\section*{Why does the energy current of a Heisenberg chain not decay?}

\textbf{Question.} As a model of the spin chain in Sr$_2$CuO$_3$ I take a periodic isotropic spin-$\tfrac12$ Heisenberg chain. I would like to see that its total energy current is conserved, starting from the six-vertex weights $a=\sin(\lambda-u)$, $b=\sin u$, $c=\sin\lambda$. How do these weights lead to the Hamiltonian, where does the current enter, and how large is the current that survives in a definite initial state?

\section*{Answer}

The route has five problems, each followed by its solution.

\textbf{Conventions.} The sites are $1,\dots,N$ with $N\ge3$ and site $N+1$ equal to site 1. Spin operators are dimensionless, $\mathbf S=\boldsymbol\sigma/2$, and $P$ exchanges two spins. Let $0<\lambda<\pi$. In the basis $\uparrow\uparrow,\uparrow\downarrow,\downarrow\uparrow,\downarrow\downarrow$,
\begin{equation}
R(u)=\begin{pmatrix}a&0&0&0\\0&b&c&0\\0&c&b&0\\0&0&0&a\end{pmatrix}.
\end{equation}
Subscripts name the two spins on which $R$ acts.

\subsection*{Problem 1: the Yang--Baxter equation}

Show that
\begin{equation}
R_{12}(u-v)R_{13}(u)R_{23}(v)=R_{23}(v)R_{13}(u)R_{12}(u-v).
\end{equation}

\textbf{Solution.} Write $a,b$ for the weights at $u-v$, $a',b'$ for those at $u$, and $a'',b''$ for those at $v$; $c$ is common to all three. Each $R$ is a symmetric matrix, so the right side is the transpose of the left side, $L$. It remains to show that $L$ is symmetric.

$R$ conserves the number of down spins and is unchanged when all spins are flipped. The sectors with no down spin and one down spin therefore suffice. The first is one-dimensional. In the second, let $|j\rangle$ have its down spin at $j$. Multiplying out gives
\begin{align}
L_{21}&=c\,b'a'', & L_{12}&=c\,a'b''+b\,c^2,\\
L_{31}&=c\,aa'', & L_{13}&=c\,bb''+c^2a',\\
L_{32}&=c\,ab', & L_{23}&=c^2b''+c\,ba'.
\end{align}
After division by $c$, apply $2\sin x\sin y=\cos(x-y)-\cos(x+y)$. On the right sides the terms in $\cos(\lambda-u+v)$, $\cos u$ and $\cos(\lambda-v)$ cancel, one in each line, and both sides become
\begin{align}
b'a''=a'b''+bc&=\tfrac12[\cos(u+v-\lambda)-\cos(u-v+\lambda)],\\
aa''=bb''+ca'&=\tfrac12[\cos(u-2v)-\cos(2\lambda-u)],\\
ab'=cb''+ba'&=\tfrac12[\cos(\lambda-2u+v)-\cos(\lambda+v)].
\end{align}
Hence $L$ is symmetric and the equation holds.

\subsection*{Problem 2: commuting transfer matrices}

With an auxiliary spin $\alpha$, define
\begin{equation}
M_\alpha(u)=R_{\alpha1}(u)R_{\alpha2}(u)\cdots R_{\alpha N}(u),\qquad T(u)=\mathrm{tr}_\alpha M_\alpha(u).
\end{equation}
Show that $[T(u),T(v)]=0$ at equal $\lambda$, and find $\Delta=(a^2+b^2-c^2)/(2ab)$.

\textbf{Solution.} Take a second auxiliary spin $\beta$. Operators that share no spin commute, so $M_\alpha(u)M_\beta(v)$ can be ordered as $\prod_j R_{\alpha j}(u)R_{\beta j}(v)$. Applying Problem 1 site by site carries $R_{\alpha\beta}$ through the product:
\begin{equation}
R_{\alpha\beta}(u-v)M_\alpha(u)M_\beta(v)=M_\beta(v)M_\alpha(u)R_{\alpha\beta}(u-v).
\end{equation}
Where $R_{\alpha\beta}$ is invertible, multiply by its inverse from the left and trace over $\alpha$ and $\beta$. Since $R_{\alpha\beta}$ acts on the auxiliary spins alone, cyclicity of this trace gives $T(u)T(v)=T(v)T(u)$.

The determinant $\det R=a^2(b^2-c^2)$ equals $-\sin^4\lambda\ne0$ at zero argument. As an analytic function it has isolated zeros, and continuity extends the result to them.

For the anisotropy, put $x=\lambda-u$ and $y=u$. Then
\begin{equation}
\sin^2x+\sin^2y-\sin^2(x+y)=-2\sin x\sin y\cos(x+y),
\end{equation}
so $\Delta=-\cos\lambda$ wherever $ab\neq0$. Transfer matrices with different $u$ and the same $\lambda$ thus share one $\Delta$.

\subsection*{Problem 3: shift and XXZ Hamiltonian}

Find $T(0)$ and $T(0)^{-1}T'(0)$.

\textbf{Solution.} At $u=0$ the weights are $a=c=\sin\lambda$ and $b=0$, so $R(0)=\sin\lambda\,P$. From $P_{\alpha1}P_{\alpha j}=P_{1j}P_{\alpha1}$ and $\mathrm{tr}_\alpha P_{\alpha1}=1$,
\begin{equation}
T(0)=\sin^N\!\lambda\;U,\qquad U=P_{12}P_{13}\cdots P_{1N}.
\end{equation}
Acting on a product state, $U|s_1s_2\dots s_N\rangle=|s_2\dots s_Ns_1\rangle$: it is the one-site shift.

For the derivative write $R_{\alpha j}(u)=P_{\alpha j}\check R_{\alpha j}(u)$ and $h=\check R'(0)$. With $a'(0)=-\cos\lambda$, $b'(0)=1$ and $c'(0)=0$,
\begin{equation}
h=\tfrac12\left[\sigma^x\sigma^x+\sigma^y\sigma^y+\Delta(\sigma^z\sigma^z+1)\right].
\end{equation}
If site $j$ carries the derivative, $h_{\alpha j}P_{\alpha,j+1}=P_{\alpha,j+1}h_{j,j+1}$ moves $h$ to the right of all exchanges. For $j=N$ the identity $\mathrm{tr}_\alpha P_{\alpha1}X_\alpha=X_1$ gives $h_{N,1}$. Therefore
\begin{equation}
T(0)^{-1}T'(0)=\frac1{\sin\lambda}\sum_jh_{j,j+1}.
\end{equation}
For $H_{XXZ}=J\sum_j(S^x_jS^x_{j+1}+S^y_jS^y_{j+1}+\Delta S^z_jS^z_{j+1})$ this means
\begin{equation}
H_{XXZ}=\frac{J\sin\lambda}{2}\,T(0)^{-1}T'(0)-\frac{NJ\Delta}{4}.
\end{equation}

\subsection*{Problem 4: the isotropic point and the next charge}

Take the limit $\Delta\to1$ and find the second logarithmic derivative of the transfer matrix.

\textbf{Solution.} Put $\lambda=\pi-\epsilon$ and $u=\epsilon x$. As $\epsilon\to0$ the weights divided by $\epsilon$ tend to $1+x$, $x$ and $1$, so
\begin{equation}
R(u)/\epsilon\to x+P .
\end{equation}
The rescaled transfer matrices converge to a family $T(x)$, which inherits $[T(x),T(y)]=0$. Now $T(0)=U$ and $\check R=1+xP$, so $h=P$. Let $P_j=P_{j,j+1}$.

Two factors $xP$ at sites $j$ and $k$ are moved to the right as before. Non-neighbouring bonds commute; neighbouring bonds appear in the order $P_jP_{j+1}$, also across the end of the ring. Hence
\begin{equation}
U^{-1}T(x)=1+x\sum_jP_j+x^2\Big(\sum_{\text{non-adj.}}P_jP_k+\sum_jP_jP_{j+1}\Big)+\dots
\end{equation}
where each non-adjacent pair is counted once. The $x^2$ coefficient of the logarithm is the bracket minus $\tfrac12(\sum_jP_j)^2$. The non-adjacent pairs cancel, and $P_j^2=1$ leaves
\begin{equation}
\frac{d^2}{dx^2}\ln\!\left[U^{-1}T(x)\right]_{x=0}=\sum_j[P_j,P_{j+1}]-N .
\end{equation}
All coefficients of the family commute, so
\begin{equation}
\Big[\sum_jP_j,\ \sum_k[P_k,P_{k+1}]\Big]=0 .
\end{equation}

\subsection*{Problem 5: the energy current of the model chain}

Let $H=\sum_jh_j$ with $h_j=J\,\mathbf S_j\cdot\mathbf S_{j+1}$ and $J>0$, the isotropic chain taken as a model for Sr$_2$CuO$_3$. Find the energy current and show that its sum is conserved. Then let $N$ be a multiple of 3 and prepare the spins in a product state pointing along $x,y,z,x,y,z,\dots$. What current flows at later times?

\textbf{Solution.} The Heisenberg equation couples $h_j$ to its two neighbouring bonds:
\begin{equation}
\frac{dh_j}{dt}=\frac i\hbar[H,h_j]=q_j-q_{j+1},\qquad q_j=\frac i\hbar[h_{j-1},h_j].
\end{equation}
Thus $q_j$ is the energy per unit time passing from bond $(j-1,j)$ to bond $(j,j+1)$. The spin algebra gives $[\mathbf S_1\cdot\mathbf S_2,\mathbf S_2\cdot\mathbf S_3]=-i\,\mathbf S_1\cdot(\mathbf S_2\times\mathbf S_3)$, hence
\begin{equation}
q_j=\frac{J^2}{\hbar}\,\mathbf S_{j-1}\cdot(\mathbf S_j\times\mathbf S_{j+1}).
\end{equation}
Since $P_j=\tfrac12+2\,\mathbf S_j\cdot\mathbf S_{j+1}$, we have $h_j=\tfrac J2(P_j-\tfrac12)$ and
\begin{equation}
\sum_jq_j=\frac{iJ^2}{4\hbar}\sum_j[P_j,P_{j+1}].
\end{equation}
By Problem 4 this commutes with $H$: the total energy current is conserved.

Does a conserved total also fix the current at each site? The plot shows $\langle q_2\rangle$, $\langle q_3\rangle$ and the mean over all sites for a ring of $N=4$ spins, prepared in a product state pointing along $x,y,z,z$. The two local currents vary and at times reverse their sign, while the mean stays constant.

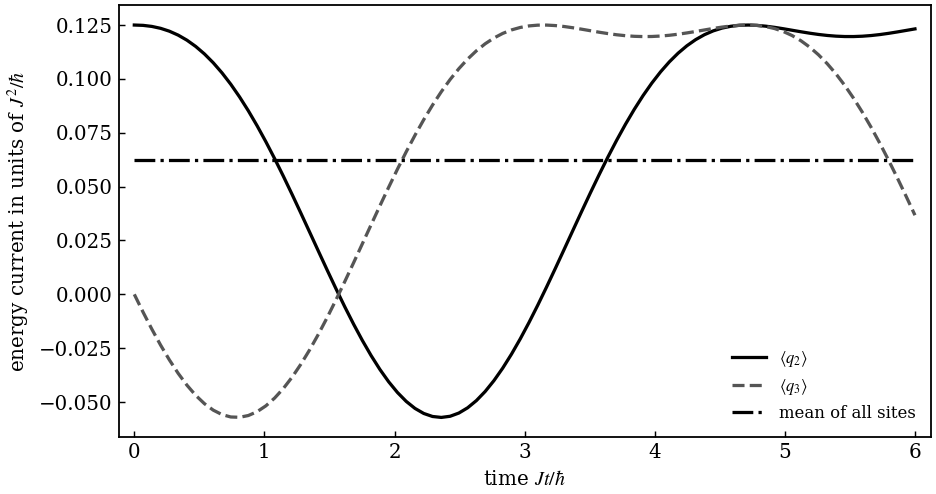

In the prepared state, spin expectation values factorise with $\langle\mathbf S_j\rangle=\mathbf n_j/2$. Every three successive directions satisfy $\mathbf n_{j-1}\cdot(\mathbf n_j\times\mathbf n_{j+1})=1$, so initially $\langle q_j\rangle=J^2/(8\hbar)$.

A shift by one site, followed by the spin rotation $x\to y\to z\to x$, returns the state up to a phase. It leaves $H$ unchanged and maps $q_j$ to $q_{j+1}$. Hence $\langle q_j(t)\rangle$ is the same for every $j$. Its sum is constant, and therefore
\begin{equation}
\langle q_j(t)\rangle=\frac{J^2}{8\hbar}\qquad\text{for all }t .
\end{equation}

For an assumed exchange $J=200$ meV this is 1.22 $\mu$W through each site. An energy equal to $J$ passes in $8\hbar/J=26.3$ fs. Both numbers belong to the model with this assumed $J$.

Neighbouring directions are orthogonal, so $\langle H\rangle=0$. The equal-weight mixture of all spin states has the same mean energy, but there $\langle q_j\rangle=0$, because the trace of the triple product vanishes. The isolated model chain therefore never relaxes to the currents of that mixture: the conserved charge from the second logarithmic derivative keeps the energy flowing.